# Recoil shift and Doppler width of B 1s in hard X-ray photoemission

A photoelectron of kinetic energy $E$ and momentum $p$ leaves an atom of mass $M$. The electron mass is $m$, the photon energy $h\nu$ and the binding energy $E_B$, with $E_0=h\nu-E_B$. At first the electron is nonrelativistic and the photon momentum is set to zero. The inner potential and inelastic losses are left out throughout.

## Dimensional analysis

For a free atom at rest, $E$, $m$ and $M$ form one energy, so the recoil energy is $E_R=E\,f(m/M)$. Motion adds the temperature $T$ and a vibrational quantum $\hbar\omega$. The energy variance is then
$$\sigma^2=E^2\,g\!\left(\frac mM,\frac{kT}{E},\frac{\hbar\omega}{kT}\right).$$
Momentum and energy balance fix $f$; $g$ also needs the spread of the atomic momentum in thermal equilibrium.

## Shift and width

Let the atom have velocity $u$ along the emission direction. Its momentum changes from $Mu$ to $Mu-p$, so
$$E=E_0-\frac{p^2}{2M}+up .$$
At $u=0$, with $p^2=2mE$,
$$E_R=\frac{p^2}{2M}=E\,\frac mM=E_0\frac{m/M}{1+m/M}.$$
Differentiating the balance at $u=0$ gives $dE/du=p/(1+m/M)$. To leading order in $m/M$, the Doppler term is therefore $up$. Thermal velocities have $\langle u^2\rangle=kT/M$, hence
$$\sigma^2=\frac{p^2kT}{M}=2E_RkT .$$

For a bound atom, take an isotropic harmonic oscillator whose force constant and equilibrium position are unchanged by the core hole. Emission multiplies the atomic state by a momentum-shift factor. This adds $E_R-pP/M$ to the Hamiltonian, where $P$ is the atomic momentum along the emission direction. The mean loss stays $E_R$, and the variance is $p^2\langle P^2\rangle/M^2$. Thus
$$\sigma^2=2E_RkT_{\rm eff},\qquad kT_{\rm eff}=\frac{\langle P^2\rangle}{M}=\frac{\hbar\omega}{2}\coth\frac{\hbar\omega}{2kT}.$$

## Temperature regimes

- **Hot, $kT\gg\hbar\omega$:** $kT_{\rm eff}\simeq kT\left[1+\frac{1}{12}(\hbar\omega/kT)^2\right]$, so $\sigma\propto\sqrt{ET/M}$ at leading order.
- **Cold, $kT\ll\hbar\omega$:** $kT_{\rm eff}\simeq\frac12\hbar\omega\left[1+2e^{-\hbar\omega/kT}\right]$, so $\sigma^2\to E_R\hbar\omega$.

The two leading forms cross at $kT=\hbar\omega/2$. At fixed force constant, $\omega\propto M^{-1/2}$. The variance therefore scales as $M^{-1}$ when hot and $M^{-3/2}$ when cold.

## Recoil regimes and line shape

Define $S=E_R/\hbar\omega$ and the thermal occupation $\bar n=1/(e^{\hbar\omega/kT}-1)$. For the harmonic oscillator, the loss is $\hbar\omega$ times the difference of two independent Poisson counts with means $S(\bar n+1)$ and $S\bar n$. Its $j$th cumulant is
$$\kappa_j=S(\hbar\omega)^j\left[(\bar n+1)+(-1)^j\bar n\right].$$

Let $C=2\bar n+1=\coth(\hbar\omega/2kT)$.

- **Small $SC$:** the weight without net energy transfer is $1-SC$ to first order in $S$. The line is mostly unshifted, although its mean loss is still $E_R$.
- **Large $SC$:** the standardised cumulants beyond the second vanish, and the line becomes Gaussian. The leading asymmetry in kinetic energy is the skewness $-1/\sqrt{SC^3}$, a tail towards low kinetic energy.

The scale $S=1$ lies at $E=\hbar\omega M/m$. Shift and standard deviation are equal at $E=2kT_{\rm eff}M/m$; above this energy the shift is larger.

## High-energy corrections

Now use $p^2=2mE+E^2/c^2$ and include the photon momentum, which is $E/c$ when $E_B$ and $E_R$ are small against $E$. Let $\theta$ be the angle between photon and electron directions, and $\varepsilon=E/(2mc^2)$. The squared momentum transfer, divided by $2mE$, is
$$1+2\varepsilon-2\cos\theta\sqrt{\varepsilon(1+\varepsilon)}
=1-2\sqrt\varepsilon\cos\theta+2\varepsilon+O(\varepsilon^{3/2}).$$
This factor multiplies both $E_R$ and $\sigma^2$. In forward emission the first correction has magnitude $2\sqrt\varepsilon$, which extrapolates to one at $E=mc^2/2$, or 255 keV. At $\theta=90^\circ$ it vanishes, leaving $2\varepsilon$.

## Numbers for the boron-rich film

Take 6 keV as the kinetic energy, $M=$ 10.81 amu and $T=$ 300 K. The model film has an assumed $\hbar\omega=$ 100 meV. The table uses the leading recoil formula.

| $E$ (eV) | $T$ (K) | $E_R$ (eV) | $S$ | $\sigma$ (eV) | Skewness |
|---:|---:|---:|---:|---:|---:|
| 600 | 300 | 0.0304 | 0.304 | 0.0563 | −1.70 |
| 6000 | 300 | 0.304 | 3.04 | 0.178 | −0.538 |
| 6000 | 1200 | 0.304 | 3.04 | 0.260 | −0.172 |

At 300 K the effective temperature is 605 K. The thermal crossover is at 580 K, so the film is on its cold side. Using $T$ in place of $T_{\rm eff}$ would give $\sigma=$ 0.125 eV, which is too small for this model.

The oscillator's $\sigma$ stays close to the cold limit at low temperature, rises above both leading forms where they cross, and approaches the hot form from above. The curves show $\sigma$ against $T$ for the model film, with $E=$ 6 keV, $M=$ 10.81 amu and $\hbar\omega=$ 100 meV held fixed.

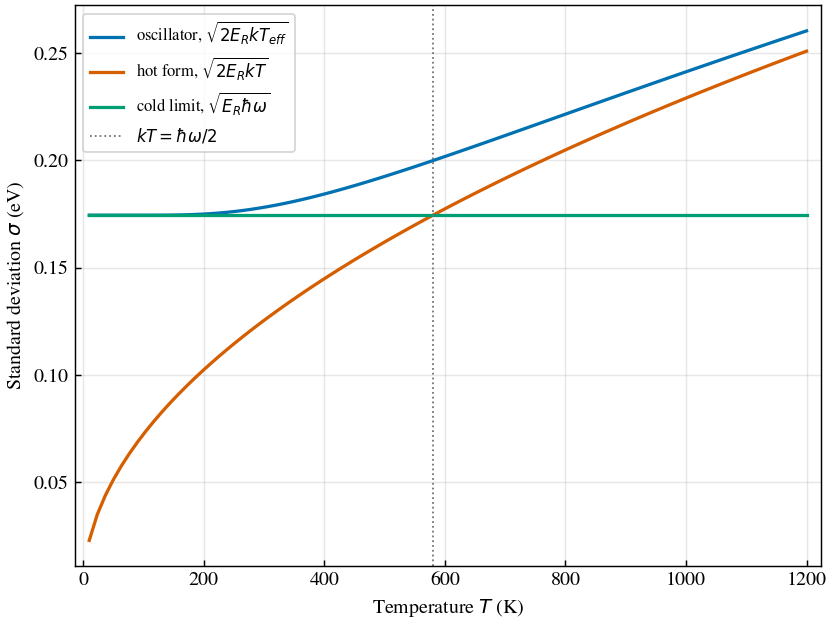

The energy crossovers are 1970 eV for $S=1$ and 2050 eV for $E_R=\sigma$. Both lie below 6 keV. A Gaussian with the model's variance at 6 keV and 300 K has a full width at half maximum of 0.420 eV.

For perpendicular emission, the high-energy correction raises $E_R$ by 1.2 %. For forward emission, the first-order term lowers it by 15 %.

If binding energy is evaluated as $h\nu-E$, the mean B 1s value is too high by $E_R$. Adding $E_R$ to the measured mean kinetic energy removes this offset before a chemical shift is assigned.